# Faster electrons, fairer odds

Electrons can gain energy from the oscillating sheath edge of a radio-frequency discharge. In the simplest model, the edge is a hard, infinitely heavy wall at $X(t)=a\sin\omega t$, with velocity $w(t)=u_0\cos\omega t$ and $u_0=a\omega$. An electron of mass $m$ arriving with velocity $u$ leaves with $2w-u$, so its energy changes by

$$
\Delta E=2m\,w(w-u).
$$

The figure follows twelve electrons with $u=2u_0$ through this model. They cross the dashed line at equal time intervals. Compare the number of yellow dots on either side of the dotted line.

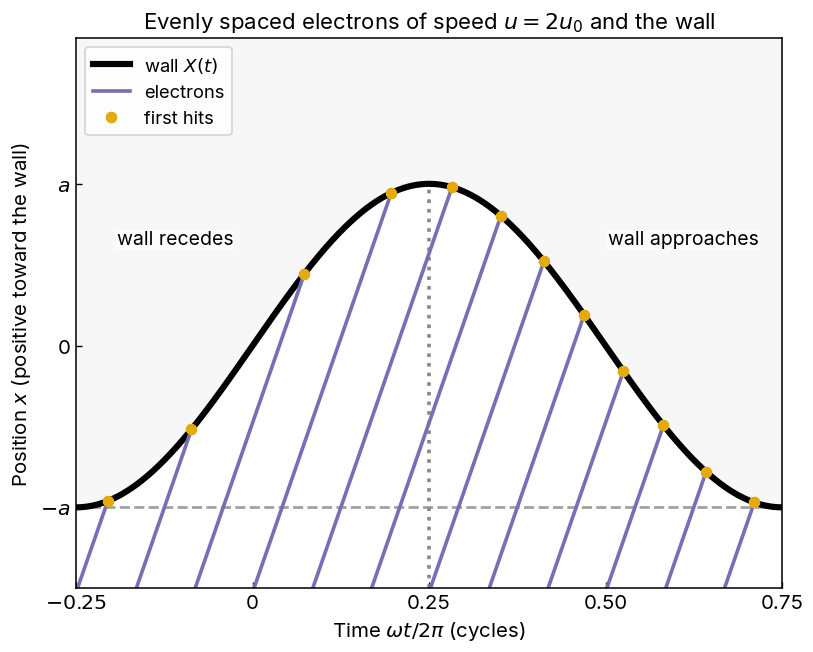

**Question.** Redraw the figure for $u=10u_0$, again with electrons crossing the dashed line evenly in time. Averaged over many electrons, how does the energy gained at the *first hit* compare with that at $u=2u_0$?

- **A.** It is five times larger, because the energy exchanged with a moving wall grows in proportion to $u$.
- **B.** It is about half as large, because the hits are now spread almost evenly and only the $w^2$ term survives.
- **C.** It is the same.
- **D.** It is five times smaller, because the preference for an approaching wall is five times weaker.

## Answer: C

Four dots lie on the rising, receding side of the wall curve and eight on the falling, approaching side. The electrons arrive evenly at the dashed line, but not at the wall: a receding wall spreads the hits out in time, and an approaching wall crowds them together.

The dots also tell us how fast the wall moves at each hit. At height $x$, its speed is $|w|=u_0\sqrt{1-(x/a)^2}$. Adding these speeds gives about $2.36u_0$ for the four receding hits and $5.36u_0$ for the eight approaching ones. The mean wall velocity at a hit is therefore

$$
\langle w\rangle_{\rm hit}\approx\frac{2.36-5.36}{12}\,u_0=-0.25\,u_0 .
$$

This matches the general result. The number of hits per unit time is proportional to $1-w/u$, which gives $\langle w\rangle_{\rm hit}=-u_0^2/(2u)$ for the sinusoidal wall.

Now split the energy change into two parts:

- **The term $-2muw$.** At $u=2u_0$ its average is $-2m(2u_0)(-0.25u_0)=mu_0^2$. At $u=10u_0$ the mean wall velocity is only $-0.05u_0$, but the average is $-2m(10u_0)(-0.05u_0)=mu_0^2$ again.
- **The term $2mw^2$.** Uneven timing moves hits from the receding side to the approaching side, but equal wall speeds on the two sides have equal $w^2$. The average remains $u_0^2/2$, so this term also contributes $mu_0^2$.

The total is $2mu_0^2$ at both speeds. The bias weakens as $1/u$, while the energy at stake grows as $u$.

## Why the other options fail

**A counts the gains and forgets the losses.** Individual exchanges do become larger. A hit at the wall's greatest approach speed, $w=-u_0$, yields $6mu_0^2$ at $u=2u_0$ and $22mu_0^2$ at $u=10u_0$. But a hit at $w=+u_0$ costs $2mu_0^2$ in the first case and $18mu_0^2$ in the second. Faster electrons have a wider spread of energy changes, not a larger mean.

**B discards a small bias before multiplying it by a large speed.** The hits really do become more even. An electron takes $2a/u$ to travel from the dashed line to the crest, which is 0.16 of a cycle in the figure and 0.03 at $u=10u_0$. The share of hits on the approaching wall is half plus this delay in cycles, so it falls from 66% to 53%. Setting it to exactly 50% would remove half the gain, however fast the electrons were. The remaining 3% matters because it multiplies a term proportional to $u$.

**D gets the bias right but treats it as the energy.** The mean wall velocity at a hit does shrink fivefold, from $-0.25u_0$ to $-0.05u_0$. The factor $u$ in $-2muw$ makes up for this exactly. The $w^2$ term never depended on the bias in the first place.

The words "first hit" matter. At $u=2u_0$, the wall can catch some reflected electrons again, and these later hits, which are not drawn, raise the mean gain over the whole encounter to 1.067 times $2mu_0^2$. From $u=3u_0$ upward, no second hit is possible.

The even spacing along the dashed line matters more. It is an assumption about the incoming stream, not a consequence of the wall's motion. In a real discharge, electrons carrying the radio-frequency current may drift with the sheath edge. If their drift is close to the edge velocity, most of this heating disappears.